\section*{Worked problem: charge response of a heavy-electron metal from its Wilson ratio}

\subsection*{Problem}

A conducting oxide film is modelled as a metal with strongly enhanced electron mass. The label LiV$_2$O$_4$ fixes what one formula unit means; all data below are made up for the model and are not measurements on the compound. At low temperature the readings are

\begin{itemize}
\item electronic heat capacity $C=\gamma T$, with $\gamma=$ 0.4 J\,mol$^{-1}$\,K$^{-2}$;
\item molar spin susceptibility in SI convention, $\chi=$ 0.117 cm$^3$\,mol$^{-1}$.
\end{itemize}

The same band without interactions has an assumed coefficient $\gamma_0=$ 0.02 J\,mol$^{-1}$\,K$^{-2}$. Moles count formula units.

The carriers have spin $1/2$ and moment $\pm\mu_B$. Their interaction is short-ranged and does not depend on direction on the Fermi surface, so the Landau parameters with $l\ge 1$ vanish. The lattice breaks Galilean invariance, so $F_1^s=0$ does not force $m^*=m$.

\begin{enumerate}
\item[(a)] Find the Wilson ratio $R_W$ and the Landau parameters $F_0^a$ (spin) and $F_0^s$ (charge).
\item[(b)] How many electrons per formula unit enter when the chemical potential rises by 0.5 meV?
\item[(c)] A second model has four equal components instead of two spins, and the same $F_0^s$. Find its Wilson ratio.
\end{enumerate}

\subsection*{Derivation}

\textbf{Response.} Take $g$ equivalent components; spin gives $g=2$. Each has the quasiparticle density of states $\nu=\rho/g$ at the Fermi level, where $\rho$ is the total per mole. Let $\delta\mu_\alpha$ be the chemical potential shift applied to component $\alpha$, and $\delta n_\alpha$ its change in molar density. The interaction matrix $\mathbf f$ raises the quasiparticle energies by $\mathbf f\,\delta\mathbf n$, so
\begin{equation}
\delta\mathbf n=\nu(\delta\boldsymbol\mu-\mathbf f\,\delta\mathbf n)
\quad\Rightarrow\quad
\delta\mathbf n=\nu(\mathbf 1+\nu\mathbf f)^{-1}\delta\boldsymbol\mu .
\end{equation}

By equivalence, $\mathbf f$ has equal diagonal elements $f_d$ and equal off-diagonal elements $f_o$. A common shift of all components is one eigenvector of $\nu\mathbf f$, with eigenvalue $F_0^s=\nu[f_d+(g-1)f_o]$. The $g-1$ independent shifts that sum to zero have eigenvalue $F_0^a=\nu(f_d-f_o)$.

\textbf{Pauli condition.} The static forward-scattering amplitude $\mathbf a$ includes the response of the other quasiparticles:
\begin{equation}
\mathbf a=\mathbf f-\nu\mathbf f\mathbf a
\quad\Rightarrow\quad
(\mathbf 1+\nu\mathbf f)^{-1}=\mathbf 1-\nu\mathbf a .
\end{equation}
Exchange antisymmetry makes the amplitude vanish for two quasiparticles of the same component and momentum. Since $\mathbf a$ does not depend on direction, $a_{\alpha\alpha}=0$ for all momenta on the Fermi surface. The trace of the last relation is then
\begin{equation}
\frac{1}{1+F_0^s}+\frac{g-1}{1+F_0^a}=g .
\end{equation}

\textbf{Wilson ratio.} A field $B$ shifts the two spin components by $\pm\mu_B B$. The magnetic moment per mole, multiplied by $\mu_0/B$, gives
\begin{equation}
\chi=\frac{\mu_0\mu_B^2\rho}{1+F_0^a}.
\end{equation}
With $\rho$ constant near the Fermi level, thermal smearing leaves every $\delta n_\alpha$ at zero. The interaction therefore does not enter the linear heat capacity, and $\gamma=\pi^2k_B^2\rho/3$. Hence
\begin{equation}
R_W\equiv\frac{\pi^2k_B^2}{3\mu_0\mu_B^2}\,\frac{\chi}{\gamma}
=\frac{1}{1+F_0^a}.
\end{equation}
For $g=2$ the trace condition becomes
\begin{equation}
F_0^a=-\frac{F_0^s}{1+2F_0^s},\qquad
R_W=2-\frac{1}{1+F_0^s},\qquad
F_0^s=\frac{R_W-1}{2-R_W}.
\end{equation}
As $F_0^s\to\infty$, the charge response per quasiparticle state vanishes and $R_W\to2$.

\subsection*{Solution}

\textbf{(a)} The heat capacity gives the density of states per formula unit,
\begin{equation}
\frac{\rho}{N_A}=\frac{3\gamma}{\pi^2k_B^2N_A}=\text{170 eV}^{-1}.
\end{equation}
Without $F_0^a$, the susceptibility would be $\mu_0\mu_B^2\rho=$ 0.0689 cm$^3$\,mol$^{-1}$. Dividing the reading by this value yields
\begin{equation}
R_W=\text{1.70},\qquad F_0^a=\text{-0.411},\qquad F_0^s=\text{2.30}.
\end{equation}
To first order, a relative error in $\chi$ reaches $F_0^s$ multiplied by $R_W/[(R_W-1)(2-R_W)]=$ 8.04.

\textbf{(b)} For a common shift $\delta\mu$, the added number per formula unit is
\begin{equation}
\frac{\delta n}{N_A}=\frac{\rho\,\delta\mu}{N_A(1+F_0^s)}
=(2-R_W)\frac{\rho\,\delta\mu}{N_A}=\text{0.0257}.
\end{equation}
Using the heat-capacity density of states without $F_0^s$ would give 0.0848, too large by the factor $1+F_0^s=$ 3.30.

Relative to the non-interacting band, $m^*/m=\gamma/\gamma_0=$ 20. The spin response is enhanced by $R_Wm^*/m=$ 33.9 and the charge response by $(2-R_W)m^*/m=$ 6.06. Their sum is $2m^*/m=$ 40, as the trace condition requires.

\textbf{(c)} For $g$ components, define the Wilson ratio by the response to shifts that sum to zero, divided by its value at $F_0^a=0$. The trace condition gives
\begin{equation}
R_W^{(g)}=\frac{1}{g-1}\left(g-\frac{1}{1+F_0^s}\right)
\xrightarrow{F_0^s\to\infty}\frac{g}{g-1}.
\end{equation}
With $g=4$ and the value of $F_0^s$ from part (a), $R_W^{(4)}=$ 1.23; its limit at large $F_0^s$ is $4/3$.

The trace condition, solved for the Wilson ratio, is plotted against $F_0^s$ for $g=2$ and $g=4$, with the value $F_0^s=$ 2.30 from part (a) marked. Both curves start at 1 for $F_0^s=0$ and level off towards their limits, 2 and $4/3$. Where they flatten, a small change in the Wilson ratio corresponds to a large change in $F_0^s$.

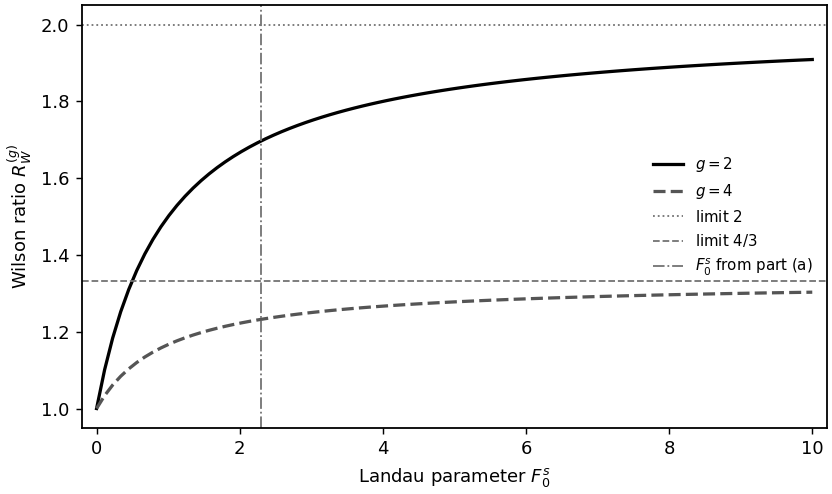

